# Choosing a hole for a ring collector

Three round holes, each 100 nm wide, pass a dilute gas into vacuum. Molecules meet only the walls, which re-emit every one by the cosine law. A ring collector accepts a narrow, fixed range of angles around $\theta$. The curves are calculated for this ideal model.

**(a)** Feed pressures are set so that all three holes pass equal flow. Which hole suits which $\theta$?

**(b)** Now all three have the same feed pressure. The fractions of entering molecules transmitted are $W=0.031$ (4000 nm), 0.514 (100 nm) and 1 (thin plate). Which hole delivers most at 10°?

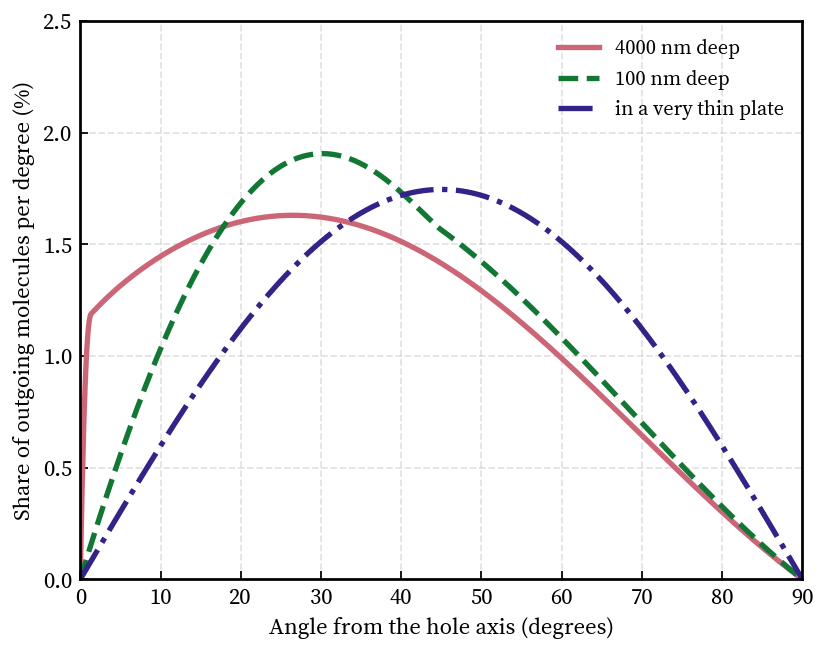

## Solution

**(a)** At equal flow, the highest curve wins. The solid curve leads up to about 18°, the dashed one from there to about 40°, and the dash-dotted one beyond. The crossing near 33° changes nothing, because the dashed curve lies above it.

**(b)** Multiply each height at 10° by its $W$. Per degree, the collector's share of *entering* molecules is about 0.045 %, 0.53 % and 0.60 %, in the order listed. The plate wins and the deep hole comes last.

This holds at every oblique angle. Through the plate, each line of sight ends in the source gas; in a tube, some end on wall that receives, and so re-emits, fewer molecules. Depth removes oblique molecules without adding forward ones.